# Optimal control equations and the monotonic Krotov update

A real control field $\varepsilon(t)$ is to carry a quantum system from a given initial state to a target state in a fixed time $T$. We derive the equations that an optimal field obeys, turn them into an iteration, and prove that no step of the iteration lowers the transfer probability. At each **Predict**, work out an answer before reading on.

## 1. Premises and conventions

**Premise 1.** The state lies in a finite-dimensional Hilbert space and obeys the Schrödinger equation

$$i\hbar\,\partial_t|\psi(t)\rangle=H(t)|\psi(t)\rangle,\qquad |\psi(0)\rangle=|\psi_i\rangle. \tag{1}$$

**Premise 2.** The Hamiltonian is linear in a real, continuous field of unrestricted amplitude:

$$H(t)=H_0+\varepsilon(t)V,\qquad V=\frac{\partial H}{\partial\varepsilon}. \tag{2}$$

The operators $H_0$ and $V$ are Hermitian and depend on neither $\varepsilon$ nor $t$.

**Premise 3.** The initial state $|\psi_i\rangle$ and the target $|f\rangle$ are normalised. The transition amplitude and the yield are

$$\tau=\langle f|\psi(T)\rangle,\qquad P=|\tau|^2.$$

**Premise 4.** Departures from a continuous reference field $\varepsilon_{\rm ref}$ carry a cost, and the quantity to be maximised is

$$J[\varepsilon]=P-\lambda\int_0^T\frac{[\varepsilon(t)-\varepsilon_{\rm ref}(t)]^2}{S(t)}\,dt. \tag{3}$$

The weight $\lambda>0$ has the dimension $1/(\text{field}^2\times\text{time})$. The shape function $S$ is continuous, with $0\le S\le1$. Admissible fields have the form $\varepsilon=\varepsilon_{\rm ref}+S\eta$ with continuous $\eta$. The integrand of (3) then means $S\eta^2$, which is defined even where $S$ vanishes.

Inner products are antilinear in the bra. We shall use $\operatorname{Re}(-iz)=\operatorname{Im}z$ for a complex number $z$.

> **Predict.** Two states $|a\rangle$ and $|b\rangle$ evolve under Hermitian Hamiltonians $H_a$ and $H_b$. How fast does their overlap change?

The ket obeys $\partial_t|b\rangle=-(i/\hbar)H_b|b\rangle$, and the bra obeys $\partial_t\langle a|=+(i/\hbar)\langle a|H_a$. The product rule gives

$$\frac{d}{dt}\langle a|b\rangle=-\frac{i}{\hbar}\langle a|(H_b-H_a)|b\rangle. \tag{4}$$

For equal Hamiltonians the overlap is constant. In particular the norm of $\psi$ is conserved, and the Cauchy–Schwarz inequality gives $0\le P\le1$.

## 2. The costate

The yield depends on the field through Eq. (1). We attach this constraint to $J$ with a time-dependent Lagrange multiplier $|\chi(t)\rangle$, called the costate:

$$L=J-2\operatorname{Re}\int_0^T\Big\langle\chi\Big|\Big(\partial_t+\frac{i}{\hbar}H\Big)\psi\Big\rangle\,dt. \tag{5}$$

Whenever $\psi$ solves (1), the added term vanishes and $L=J$ for any differentiable $\chi$. We may therefore choose $\chi$ so that the change of the state drops out of the first variation.

> **Predict.** Vary $\psi$ at fixed field and integrate by parts. Which equation must $\chi$ obey, and at which end of the interval is its value fixed?

Let $\psi\to\psi+\delta\psi$, with $\delta\psi(0)=0$ because the initial state is given. To first order the yield changes by

$$\delta P=2\operatorname{Re}\big[\tau^*\langle f|\delta\psi(T)\rangle\big].$$

Integration by parts, with the Hermiticity of $H$, turns the varied integral in (5) into

$$\int_0^T\Big\langle\chi\Big|\Big(\partial_t+\frac{i}{\hbar}H\Big)\delta\psi\Big\rangle dt=\langle\chi(T)|\delta\psi(T)\rangle-\int_0^T\Big\langle\Big(\partial_t+\frac{i}{\hbar}H\Big)\chi\Big|\delta\psi\Big\rangle dt.$$

Both terms under the last integral have changed sign: the derivative through the integration by parts, and the factor $i$ through its move into the bra. Collecting the pieces,

$$\delta_\psi L=2\operatorname{Re}\Big[\big(\tau^*\langle f|-\langle\chi(T)|\big)|\delta\psi(T)\rangle+\int_0^T\Big\langle\Big(\partial_t+\frac{i}{\hbar}H\Big)\chi\Big|\delta\psi\Big\rangle dt\Big].$$

This vanishes for every $\delta\psi$ when the integrand and the boundary term vanish separately:

$$i\hbar\,\partial_t|\chi(t)\rangle=H(t)|\chi(t)\rangle,\qquad |\chi(T)\rangle=|f\rangle\langle f|\psi(T)\rangle=\tau|f\rangle. \tag{6}$$

The costate obeys the same Schrödinger equation as the state, but its value is fixed at the final time, so it is propagated backward. By (4) its norm is $|\tau|$ at all times.

## 3. The field equation

> **Predict.** Now vary the field. Does the real or the imaginary part of $\langle\chi|V|\psi\rangle$ appear, and with which sign?

By (2), $\delta H=V\,\delta\varepsilon$. The constraint term of (5) contributes

$$2\operatorname{Re}\int_0^T\Big(-\frac{i}{\hbar}\Big)\langle\chi|V|\psi\rangle\,\delta\varepsilon\,dt=\frac{2}{\hbar}\int_0^T\operatorname{Im}\langle\chi|V|\psi\rangle\,\delta\varepsilon\,dt.$$

The accompanying change of $\psi$ contributes nothing to $\delta L$, by the choice (6). Since $L=J$ along solutions of (1), and the cost term is the same in both, this integral is the first-order change of the yield:

$$\delta P=\int_0^T g(t)\,\delta\varepsilon(t)\,dt,\qquad g(t)=\frac{2}{\hbar}\operatorname{Im}\langle\chi(t)|V|\psi(t)\rangle. \tag{7}$$

Thus $g$ is the gradient of the yield with respect to the field. For an admissible variation $\delta\varepsilon=S\,\delta\eta$, the cost in (3) changes by $2\lambda\int S\eta\,\delta\eta\,dt$, so that

$$\delta J=\int_0^T S\,(g-2\lambda\eta)\,\delta\eta\,dt.$$

At a maximum this is zero for every continuous $\delta\eta$. The fundamental lemma of the calculus of variations then gives $S\eta=Sg/(2\lambda)$, or

$$\varepsilon(t)-\varepsilon_{\rm ref}(t)=\frac{S(t)}{\lambda\hbar}\operatorname{Im}\langle\chi(t)|V|\psi(t)\rangle. \tag{8}$$

Equations (1), (6) and (8) are the **optimal control equations**, necessary conditions for a maximum of $J$. They are coupled: the field needs both states, each state needs the field, and the boundary values sit at opposite ends of the interval. We therefore construct an iteration.

## 4. The change of yield between any two fields

Let $\varepsilon_k$ be the old field, with state $\psi_k$, costate $\chi_k$, amplitude $\tau_k$ and yield $P_k$. Let $\varepsilon_{k+1}$ be any new continuous field, with state $\psi_{k+1}$ starting from the same $|\psi_i\rangle$. Write

$$\Delta\varepsilon_k=\varepsilon_{k+1}-\varepsilon_k,\qquad \Delta\tau_k=\tau_{k+1}-\tau_k.$$

Neither difference is assumed small.

> **Predict.** Expand $|\tau_k+\Delta\tau_k|^2$. Which term has a definite sign whatever the new field is?

Multiplying out,

$$P_{k+1}-P_k=|\Delta\tau_k|^2+2\operatorname{Re}(\tau_k^*\Delta\tau_k). \tag{9}$$

The quadratic term is non-negative. It remains to control the sign of the linear term. The boundary condition in (6) reads $\langle\chi_k(T)|=\tau_k^*\langle f|$, and so

$$\tau_k^*\Delta\tau_k=\langle\chi_k(T)|\psi_{k+1}(T)\rangle-\langle\chi_k(T)|\psi_k(T)\rangle.$$

Define the mixed overlap $M(t)=\langle\chi_k(t)|\psi_{k+1}(t)\rangle$. The first term on the right is $M(T)$.

> **Predict.** Can the second term also be written as a value of $M$? Use Eq. (4).

The old costate and the old state evolve under the same Hamiltonian, so their overlap is constant and equals its initial value $\langle\chi_k(0)|\psi_i\rangle$. The new state also starts from $|\psi_i\rangle$, so this value is $M(0)$. Hence

$$\tau_k^*\Delta\tau_k=M(T)-M(0).$$

The two states in $M$ evolve under different Hamiltonians. Because $H$ is linear in the field, the difference is $\Delta\varepsilon_k V$, with no higher powers of $\Delta\varepsilon_k$. Equation (4) gives

$$\frac{dM}{dt}=-\frac{i}{\hbar}\,\Delta\varepsilon_k(t)\,\langle\chi_k|V|\psi_{k+1}\rangle. \tag{10}$$

Integrate from $0$ to $T$, take twice the real part and insert the result in (9):

$$P_{k+1}-P_k=|\Delta\tau_k|^2+\frac{2}{\hbar}\int_0^T\Delta\varepsilon_k(t)\operatorname{Im}\langle\chi_k(t)|V|\psi_{k+1}(t)\rangle\,dt. \tag{11}$$

No expansion has been truncated. The matrix element in (11) pairs the old costate with the **new** state, whereas the gradient (7) pairs it with the old state.

## 5. The Krotov update

> **Predict.** Choose $\Delta\varepsilon_k$ so that the integrand of (11) is non-negative at every instant and the choice has the form of Eq. (8).

Make the field change proportional to the factor that multiplies it. Taking the old field as the reference in (8), we set

$$\boxed{\Delta\varepsilon_k(t)=\frac{S(t)}{\lambda\hbar}\operatorname{Im}\Big\langle\chi_k(t)\Big|\frac{\partial H}{\partial\varepsilon}\Big|\psi_{k+1}(t)\Big\rangle} \tag{12}$$

This is the Krotov update. Where $S>0$, it says that the imaginary part in (11) equals $\lambda\hbar\,\Delta\varepsilon_k/S$. Where $S=0$, the field is unchanged and the integrand vanishes. Substitution gives

$$\boxed{P_{k+1}-P_k=|\Delta\tau_k|^2+C_k\ge0,\qquad C_k=2\lambda\int_0^T\frac{\Delta\varepsilon_k^2}{S}\,dt} \tag{13}$$

Under Premises 1–4 this holds for every $\lambda>0$, whatever the size of the step.

> **Predict.** Does $J$ rise by the same amount as $P$?

With $\varepsilon_{\rm ref}=\varepsilon_k$, the old field costs nothing and the new field costs $C_k/2$. Subtracting this cost from (13),

$$J[\varepsilon_{k+1}]-J[\varepsilon_k]=|\Delta\tau_k|^2+\lambda\int_0^T\frac{\Delta\varepsilon_k^2}{S}\,dt\ge0.$$

The integral has the coefficient $2\lambda$ in the gain of $P$ and the coefficient $\lambda$ in the gain of $J$.

> **Predict.** The new field needs the new state, and the new state needs the new field. Is (12) circular?

The field at time $t$ needs the state at that same time, and no later value of it. Inserting (12) in (1) produces a closed initial-value problem:

$$i\hbar\,\partial_t|\psi_{k+1}\rangle=\Big[H_0+\Big(\varepsilon_k+\frac{S}{\lambda\hbar}\operatorname{Im}\langle\chi_k|V|\psi_{k+1}\rangle\Big)V\Big]|\psi_{k+1}\rangle. \tag{14}$$

Its right side is a polynomial in the real and imaginary parts of the components of $\psi_{k+1}$, with coefficients continuous in time. The Picard–Lindelöf theorem gives a unique local solution. The operator in square brackets is Hermitian, so the norm is conserved, the solution stays bounded, and it extends to the whole interval.

The iteration is therefore well defined:

1. Choose a guess $\varepsilon_0$ and propagate (1) forward to obtain $\tau_0$.
2. Propagate the costate backward from $\tau_k|f\rangle$ under the old field $\varepsilon_k$.
3. Propagate (14) forward from $|\psi_i\rangle$, recording the new field from (12).
4. Read off $\tau_{k+1}$ and return to step 2.

## 6. What converges

> **Predict.** Does (13) make the yields converge? Does it make them converge to 1?

The sequence $P_k$ is non-decreasing and bounded by 1, so it has a limit $P_\infty\le1$. Summing (13) over the iterations gives

$$\sum_{k=0}^\infty\big(|\Delta\tau_k|^2+C_k\big)=P_\infty-P_0\le1-P_0.$$

The terms of a convergent series tend to zero, so $C_k\to0$. Since $S\le1$, we have $\int\Delta\varepsilon_k^2\,dt\le C_k/(2\lambda)$, and the field changes tend to zero in the mean square.

The gradient follows them. Let $g_k$ be the gradient (7) at the field $\varepsilon_k$, and let $\tilde g_k$ be the same expression with $\psi_{k+1}$ in place of $\psi_k$. By (12), $\int S\tilde g_k^2\,dt=2\lambda C_k\to0$. The difference $\Delta\psi=\psi_{k+1}-\psi_k$ starts at zero and obeys

$$i\hbar\,\partial_t|\Delta\psi\rangle=(H_0+\varepsilon_kV)|\Delta\psi\rangle+\Delta\varepsilon_kV|\psi_{k+1}\rangle.$$

The first term on the right conserves the norm, and the second has a norm of at most $|\Delta\varepsilon_k|\,\|V\|$, where $\|V\|$ is the operator norm. Integration and the Cauchy–Schwarz inequality give

$$\|\Delta\psi(t)\|\le\frac{\|V\|}{\hbar}\int_0^T|\Delta\varepsilon_k|\,dt\le\frac{\|V\|}{\hbar}\sqrt{\frac{TC_k}{2\lambda}}.$$

As $\|\chi_k\|\le1$, the difference $|\tilde g_k-g_k|\le2\|V\|\,\|\Delta\psi\|/\hbar$ tends to zero uniformly in time. The triangle inequality then yields $\int Sg_k^2\,dt\to0$: the gradient, weighted by $S$, vanishes in the limit.

The limit of the yield can be less than 1. If a guess gives $\tau_0=0$, the costate is zero, (12) leaves the field unchanged, and the yield stays at zero.

## 7. Numerical illustration: a Morse model of the OH stretch

### The model

Let $x$ be the bond extension, ranging over the real line, and $m$ the reduced mass formed from the given masses 15.995 amu and 1.008 amu. The potential is

$$U(x)=D\,(1-e^{-ax})^2.$$

We assume $D$ = 5 eV, $a$ = 2.2 Å⁻¹, and a dipole moment $qx$ along the field, with an assumed charge $q$ of 0.2 elementary charges. All results below belong to this model. The task is to drive $|0\rangle$ to $|f\rangle=|1\rangle$, the first excited vibrational level.

With $\Lambda=\sqrt{2mD}/(a\hbar)$, the Morse levels are $E_v=D-(D/\Lambda^2)(\Lambda-v-\tfrac12)^2$. Here $\Lambda$ = 21.6, and the transition energy $\hbar\omega=E_1-E_0=2D(\Lambda-1)/\Lambda^2$ is 0.441 eV, or 3553 cm⁻¹.

In terms of $z=2\Lambda e^{-ax}$ and $b=2\Lambda-1$, the two normalised eigenfunctions are

$$\phi_0=\sqrt{\frac{a}{\Gamma(b)}}\;z^{b/2}e^{-z/2},\qquad \phi_1=\sqrt{\frac{a(b-2)}{\Gamma(b)}}\;z^{b/2-1}(b-1-z)\,e^{-z/2}.$$

Use $x=a^{-1}\ln(2\Lambda/z)$ and $|dx|=dz/(az)$, and note that $z^{b-2}(b-1-z)e^{-z}$ is the derivative of $z^{b-1}e^{-z}$. One integration by parts gives

$$x_{10}=\langle1|x|0\rangle=\frac{\sqrt{b-2}}{a\,\Gamma(b)}\int_0^\infty z^{b-2}e^{-z}\,dz=\frac{\sqrt{b-2}}{a\,(b-1)}.$$

This is 0.0699 Å, and the transition dipole $\mu=qx_{10}$ is 0.0671 debye.

The electric field is $\varepsilon(t)\cos\omega t$, with coupling $-qx\,\varepsilon(t)\cos\omega t$; the control is the envelope $\varepsilon(t)$. Two further premises define the model. We restrict the dynamics to the levels $v=0$ and $v=1$, and in the interaction picture we drop the terms oscillating at $\omega$ and $2\omega$ (the rotating-wave approximation). The off-diagonal element $-\mu\varepsilon\,e^{i\omega t}\cos\omega t$ then becomes $-\mu\varepsilon/2$, and the diagonal elements drop out:

$$H(t)=\varepsilon(t)V,\qquad V=-\frac{\mu}{2}\sigma_x,\qquad \sigma_x=|0\rangle\langle1|+|1\rangle\langle0|.$$

The change of picture multiplies the amplitude by a phase and leaves the yield unchanged. This Hamiltonian satisfies Premises 1 and 2, so (13) applies to it. We take $S(t)=\sin^2(\pi t/T)$.

### Solving one iteration

The Hamiltonians at different times commute. With half the pulse area,

$$\alpha_k(t)=\frac{\mu}{2\hbar}\int_0^t\varepsilon_k\,dt',\qquad A_k=\alpha_k(T),\qquad s_k=\sin A_k,$$

the state is $|\psi_k\rangle=e^{i\alpha_k\sigma_x}|0\rangle=\cos\alpha_k|0\rangle+i\sin\alpha_k|1\rangle$. Hence $\tau_k=is_k$ and $P_k=s_k^2$.

> **Predict.** Write down the costate, and evaluate the matrix element in (12).

Backward propagation from $is_k|1\rangle$ gives $|\chi_k\rangle=is_k\,e^{i(\alpha_k-A_k)\sigma_x}|1\rangle$. Define $y(t)=A_k+\alpha_{k+1}(t)-\alpha_k(t)$, which runs from $A_k$ to $A_{k+1}$. Then

$$\langle\chi_k|V|\psi_{k+1}\rangle=(-is_k)\Big(-\frac{\mu}{2}\Big)\langle1|\sigma_xe^{iy\sigma_x}|0\rangle=\frac{i\mu s_k}{2}\cos y.$$

The update is $\Delta\varepsilon_k=\mu s_kS\cos y/(2\lambda\hbar)$. Since $\dot y=\mu\,\Delta\varepsilon_k/(2\hbar)$, Eq. (14) reduces to

$$\dot y=\kappa s_k\,\dot G\cos y,\qquad \kappa=\frac{\mu^2T}{8\lambda\hbar^2},\qquad G(t)=\frac tT-\frac{\sin(2\pi t/T)}{2\pi}, \tag{15}$$

where $\dot G=2S/T$, $G(0)=0$ and $G(T)=1$.

Suppose $0<A_k<\pi/2$. The antiderivative of $1/\cos y$ is $\operatorname{artanh}(\sin y)$, so separation of variables gives

$$\sin y=\tanh w_k,\qquad w_k(t)=u_k+\kappa s_kG(t),\qquad u_k=\operatorname{artanh}s_k.$$

Because $\tanh w_k<1$, the angle $y$ stays below $\pi/2$, and the supposition carries over to the next iteration. With $\cos y=1/\cosh w_k$, the field change and the recursion are

$$\Delta\varepsilon_k(t)=\frac{\mu s_k}{2\lambda\hbar}\,\frac{S(t)}{\cosh w_k(t)},\qquad u_{k+1}=u_k+\kappa\tanh u_k,\qquad P_k=\tanh^2u_k. \tag{16}$$

> **Predict.** Evaluate $C_k$ from (16). Does it complete the balance (13)?

Using $\dot w_k=\mu^2s_kS/(4\lambda\hbar^2)$,

$$C_k=2s_k\int_0^T\frac{\dot w_k}{\cosh^2w_k}\,dt=2s_k(s_{k+1}-s_k).$$

Adding $|\Delta\tau_k|^2=(s_{k+1}-s_k)^2$ gives $s_{k+1}^2-s_k^2=P_{k+1}-P_k$, as (13) requires.

### The numbers

Take $T$ = 2 ps, $\lambda$ = 1 nm²/(V² ps), and the guess $\varepsilon_0=E_gS(t)$ with $E_g$ = 0.2 V/nm. Then $\kappa$ = 1.13 and $A_0=\mu E_gT/(4\hbar)$ = 0.212, which lies between $0$ and $\pi/2$. In the table the yields come from the recursion (16), and $C_k$ comes from numerical integration of $2\lambda\,\Delta\varepsilon_k^2/S$.

| $k$ | $P_k$ | $\lvert\Delta\tau_k\rvert^2$ | $C_k$ | $P_{k+1}-P_k$ |
|---|---|---|---|---|
| 0 | 0.04440 | 0.04507 | 0.08946 | 0.13453 |
| 1 | 0.17893 | 0.09403 | 0.25943 | 0.35346 |
| 2 | 0.53239 | 0.04483 | 0.30900 | 0.35383 |
| 3 | 0.88622 | 0.00264 | 0.09677 | 0.09941 |
| 4 | 0.98563 | 0.00004 | 0.01278 | 0.01282 |

In each row the third and fourth columns add up to the fifth, within rounding. After five iterations the yield is 0.99846, the envelope at $t=T/2$ is 1.43 V/nm, and the pulse area $2A_5$ is 0.975 times $\pi$.

Each iteration raises $u_k$ by at least $\kappa s_0>0$. Hence $u_k\to\infty$, the yield tends to 1, and the pulse area tends to $\pi$. Since $1-P_k=1/\cosh^2u_k$ and $u_{k+1}-u_k\to\kappa$, the ratio of successive values of $1-P_k$ tends to $e^{-2\kappa}$, here 0.105.

> **Predict.** Replace the new state in (12) by the old one. Is the yield still certain to rise for every $\lambda$?

That replacement freezes $y$ at $A_k$ on the right side of (15), giving $A_{k+1}=A_k+\kappa\sin A_k\cos A_k$. For $\kappa=(\pi-A_0)/(\sin A_0\cos A_0)$, which corresponds to $\lambda$ = 0.0792 nm²/(V² ps), the first step lands on $A_1=\pi$. The yield then falls from 0.0444 to zero. With the same guess and the same $\lambda$, the Krotov update (16) raises it to 0.9935.

The Krotov yield stays above $P_0$ for every $\lambda$ and rises towards 1 as $\lambda$ decreases, whereas the step with the old state follows it at large $\lambda$, then overshoots and oscillates between 1 and 0. The curves show the yield after one iteration, $P_1=\tanh^2(u_0+\kappa s_0)$ and $P_1=\sin^2(A_0+\kappa\sin A_0\cos A_0)$ respectively, against $\lambda\propto1/\kappa$, for $T$ = 2 ps and the same guess with $E_g$ = 0.2 V/nm.

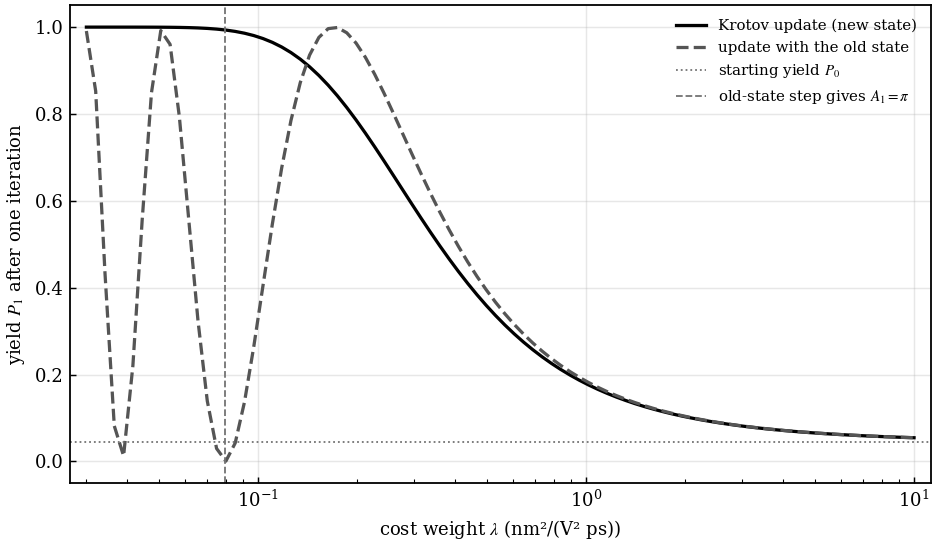

